STOPPING OF ELECTRONS WITH EXCHANGE: A RESIST WITH ONE RESONANCE

1. Statement and conventions

An electron of kinetic energy E loses energy along its path s at the mean rate

−dE/ds = (2π e⁴ nZ / E) ln[ (e_N/2)^(1/2) E/J ]    (1)

Conventions
- Gaussian units. In SI, e² becomes e²/(4πε₀).
- e is the elementary charge; e_N is the base of natural logarithms.
- n is the density of atoms and Z the number of electrons per atom. Write N = nZ for the electron density; in a compound, N is the sum over its elements.
- J is the mean excitation energy, defined through the optical oscillator strengths in section 7.
- m is the electron mass. Kinematics is nonrelativistic, E = mv²/2.
- Scattering is taken in first Born approximation.
- Of the two electrons leaving a hard collision, the faster one is called the primary. The energy transfer T therefore ends at E/2.

Under these premises (1) is the leading form for J/E → 0. The factor in the logarithm is (e_N/2)^(1/2) = 1.166. A target with one resonance gives this factor in closed form, together with the corrections at finite J/E.

Write the loss rate as

−dE/ds = (π e⁴ N / E) Λ    (2)

Λ is a pure number. Statement (1) is then Λ → ln[ e_N E²/(2J²) ].

2. The model

A collision transfers momentum q and energy W. Define the recoil energy Q = q²/(2m), the energy a free electron at rest would take up with that momentum. The Born cross section per target electron is

d²σ = (π e⁴/E) F(W,Q) dW dQ / (W Q)    (3)

F is the generalized oscillator strength per electron. It obeys the Bethe sum rule ∫ F dW = 1 at every Q.

The smallest choice has one resonance, at energy J:

- Q < J (distant collisions): F = δ(W − J). Each collision costs J.
- Q > J (close collisions): F = δ(W − Q). The target electron responds as if free and at rest, so W = Q = T.

Both branches satisfy the sum rule. Exchange is included on the close branch, where two free electrons collide. It is left out on the distant branch. The model needs J ≤ E/2. Its one variable is

u = J/E,  0 < u ≤ 1/2.

3. Distant collisions

The momentum of the primary falls from (2mE)^(1/2) to [2m(E − J)]^(1/2). The smallest momentum transfer is the difference of the two, hence

Q₋ = [ E^(1/2) − (E − J)^(1/2) ]² = J² / [ E^(1/2) + (E − J)^(1/2) ]²

Multiply (3) by W and integrate. The factor W cancels and ∫ dQ/Q from Q₋ to J remains:

Λ_dist = ln(J/Q₋) = ln[ (1 + s)²/u ],  s = (1 − u)^(1/2)    (4)

For u → 0, s → 1 and Λ_dist → ln(4E/J).

4. Close collisions with exchange

Work in the centre-of-mass frame, with reduced mass m/2 and scattering angle θ.

- The transfer is T = E sin²(θ/2).
- The direct Coulomb amplitude has magnitude f = e²/[mv² sin²(θ/2)] = e²/(2T).
- Exchange replaces θ by π − θ, so g = e²/[2(E − T)].
- The solid angle is dΩ = 4π dT/E.

Unpolarized electrons meet as a singlet with weight 1/4 (amplitude f + g) and as a triplet with weight 3/4 (amplitude f − g):

(f + g)²/4 + 3(f − g)²/4 = f² + g² − fg

This gives the nonrelativistic Møller cross section

dσ/dT = (π e⁴/E) [ 1/T² + 1/(E − T)² − 1/(T(E − T)) ]    (5)

The first term equals (3) on the close branch, so the two branches share one prefactor.

Set T = Et and weight with the transfer:

Λ_close = ∫ from u to 1/2 of [ 1/t + t/(1 − t)² − 1/(1 − t) ] dt

The last two terms have the antiderivative 1/(1 − t) + 2 ln(1 − t). Therefore

Λ_close = ln[1/(2u)] + 2 − 1/(1 − u) − 2 ln[2(1 − u)]    (6)

5. Closed form and limit

Add (4) and (6):

Λ(u) = ln[ (1 + s)² / (8u²(1 − u)²) ] + 2 − 1/(1 − u)    (7)

Let u → 0. Then (1 + s)² → 4 and 2 − 1/(1 − u) → 1, so

Λ → ln[1/(2u²)] + 1 = ln[ e_N/(2u²) ] = 2 ln[ (e_N/2)^(1/2) E/J ]

Inserted in (2), this is (1).

The difference between (7) and its leading form is

D(u) = 2 ln[(1 + s)/2] + h(u),  h(u) = −2 ln(1 − u) − u/(1 − u)    (8)

For small u the first part starts as −u/2 and comes from the kinematic limit Q₋. The second starts as +u and comes from beginning the exchange integral at J instead of zero. Together

D(u) = u/2 − 3u²/16 + O(u³)    (9)

The model thus reproduces the factor (e_N/2)^(1/2) as a limit and supplies the first correction, J/(2E), to Λ.

D(u) follows its first term u/2 only at small u, then bends below it, passes through a maximum and falls to 0.070 at u = 1/2. The curves show D, its two parts from (8) and the line u/2 over the whole range of the model; u is the only variable. The two parts have opposite signs and largely cancel, so D stays well below h(u).

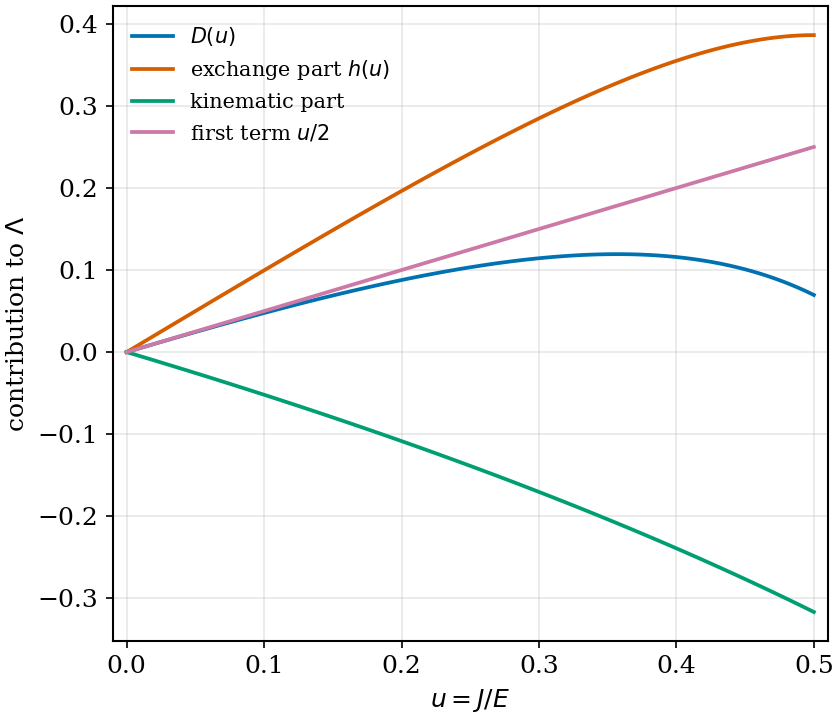

6. Where the factor comes from

Write the leading form as Λ = 2 ln(κE/J) and build κ in steps, each for u → 0.

a) Direct term 1/T² alone, T up to E.
Λ = ln(4E/J) + ln(E/J), so κ = 2.

b) Direct term alone, T up to E/2.
The close part loses ln 2, so κ = 2^(1/2) = 1.414.

c) Add the exchanged square 1/(E − T)².
Its contribution to Λ is ∫ t/(1 − t)² dt from 0 to 1/2, which is 1 − ln 2. Now κ = e_N^(1/2) = 1.649.

d) Add the interference term.
It contributes −∫ dt/(1 − t) from 0 to 1/2, which is −ln 2. Now κ = (e_N/2)^(1/2) = 1.166.

Steps c and d together change Λ by 1 − 2 ln 2 = −0.386. Exchange lowers the loss compared with step b: the interference term removes more than the exchanged square adds.

7. Comparison with a general target

Let F(W,Q) now be a general oscillator strength density, smooth near Q = 0. Define J by

ln J = ∫ F(W,0) ln W dW,  ∫ F(W,0) dW = 1    (10)

with J and W in the same energy unit. Choose a small recoil energy Q₀ and a transfer T_c with J ≪ T_c ≪ E. At Q = T_c the strength is assumed to be concentrated at W = Q. Three ranges contribute.

Small recoil, Q < Q₀
For E → ∞ the lower limit is W²/(4E). Replace F(W,Q) by F(W,0), with an error that vanishes as Q₀ → 0:

∫ F(W,0) ln(4E Q₀/W²) dW = ln(4E Q₀/J²)

Intermediate recoil, Q₀ < Q < T_c
The sum rule gives ln(T_c/Q₀).

The sum of both is the soft Bethe loss

Λ_soft = ln(4E T_c/J²)    (11)

Q₀ has dropped out.

Hard collisions, T_c < T < E/2
Equation (6) with u replaced by T_c/E → 0 gives

Λ_hard = ln[E/(2T_c)] + 1 − 2 ln 2 = ln[ e_N E/(8T_c) ]    (12)

Adding (11) and (12) removes T_c:

Λ = ln[ (4E T_c/J²) · e_N E/(8T_c) ] = ln[ e_N E²/(2J²) ]

This is (1) for the general target. The model agrees with it term by term:

- Its optical strength is δ(W − J), so (10) returns the resonance energy as J.
- Its sharp change of branch at Q = J leaves no trace in the leading form.
- It needs no separate joining energy, because the branches meet at J.

A joining energy T_c > J can also be used inside the model. Exchange is then omitted between J and T_c, and Λ rises by h(T_c/E) − h(u). Since h(x) starts as x, the shift vanishes when T_c/E → 0.

8. Numbers for a model resist

Take electrons of 10 keV in a model polymer resist. Two parameters are assumed: the electron density N = 4 × 10²³ cm⁻³ and the resonance energy J = 70 eV. The losses below are those of this model.

Reduced variable: u = 0.00700.

Parts of the stopping number
- distant, from (4): 6.345
- close, from (6): 3.889
- total Λ, from (7): 10.234
- leading form: 10.231

Distant collisions carry more than half of the loss in this model.

Loss rate
- prefactor 2π e⁴N/E: 0.5211 eV/nm
- model, from (7): 2.6666 eV/nm
- statement (1): 2.6657 eV/nm

Excess of the model over (1), with J fixed
- at 1 keV: 0.60 %
- at 3 keV: 0.15 %
- at 10 keV: 0.034 %

The excess falls along this list, as D ≈ J/(2E) requires.

Joining energy
With T_c = 500 eV in place of J, Λ at 10 keV rises by 0.0430. This is the exchange contribution left out between J and T_c.

9. Problems with solutions

Problem 1. Path to half the energy.
Use (1) as a continuous slowing-down law. Find the path length along the trajectory over which E falls from E₀ to E₀/2.

Solution. Let B = 2π e⁴N, κ = (e_N/2)^(1/2) and y = ln(κE/J). Then ds = −E dE/(B y), with E = (J/κ) e_N^y and E dE = (J/κ)² e_N^(2y) dy. The integral of e_N^(2y)/y is the exponential integral Ei(2y), so

s = [J²/(κ²B)] { Ei[2 ln(κE₀/J)] − Ei[2 ln(κE₀/(2J))] }

For the model resist and E₀ = 10 keV, s = 1487 nm. This is a length along the path, not a depth.

Problem 2. Two resonances.
A fraction a of the oscillator strength sits at W₁ and the rest at W₂. Each resonance follows the rules of section 2. Find J and the first correction.

Solution. Cross sections add with their strengths:

Λ = a Λ(W₁/E) + (1 − a) Λ(W₂/E)

The leading form contains −2[a ln W₁ + (1 − a) ln W₂]. Hence

J = W₁^a W₂^(1−a)

which is (10). By (9), the first correction to Λ is [aW₁ + (1 − a)W₂]/(2E). It contains the arithmetic mean of the resonance energies, while J is their geometric mean.

Assume a = 0.9, W₁ = 50 eV and W₂ = 1000 eV. Then J = 67.46 eV. At 10 keV the closed form gives Λ = 10.311 and the leading form gives 10.304. The first correction is 0.00725; the difference of the two values is 0.00701.

Problem 3. A smooth change of branch.
Replace the model by an electron bound in an isotropic harmonic well of angular frequency ω, initially in its ground state. Show that the soft loss has the form (11) with J = ħω.

Solution. Let x = Q/(ħω). The transition to level k has W = kħω and probability factor e_N^(−x) x^k/k!. With F = W/Q times this factor,

F_k = e_N^(−x) x^(k−1)/(k − 1)!,  k = 1, 2, …

The sum over k is 1 at every x. The lower limits are k²η with η = ħω/(4E); the upper limit is x_c = T_c/(ħω).

For k = 1 the integral of F₁/x runs from η. For k ≥ 2 the integrand is finite at x = 0, and the lower limit may be set to zero as η → 0. The terms with k ≥ 2 add up to (1 − e_N^(−x))/x. Thus

Λ_soft → ∫ from η to x_c of e_N^(−x) dx/x + ∫ from 0 to x_c of (1 − e_N^(−x)) dx/x → ln(x_c/η)

and x_c/η = 4E T_c/(ħω)². This is (11) with J = ħω. The strength now passes smoothly from one excitation to many, and the logarithm is unchanged.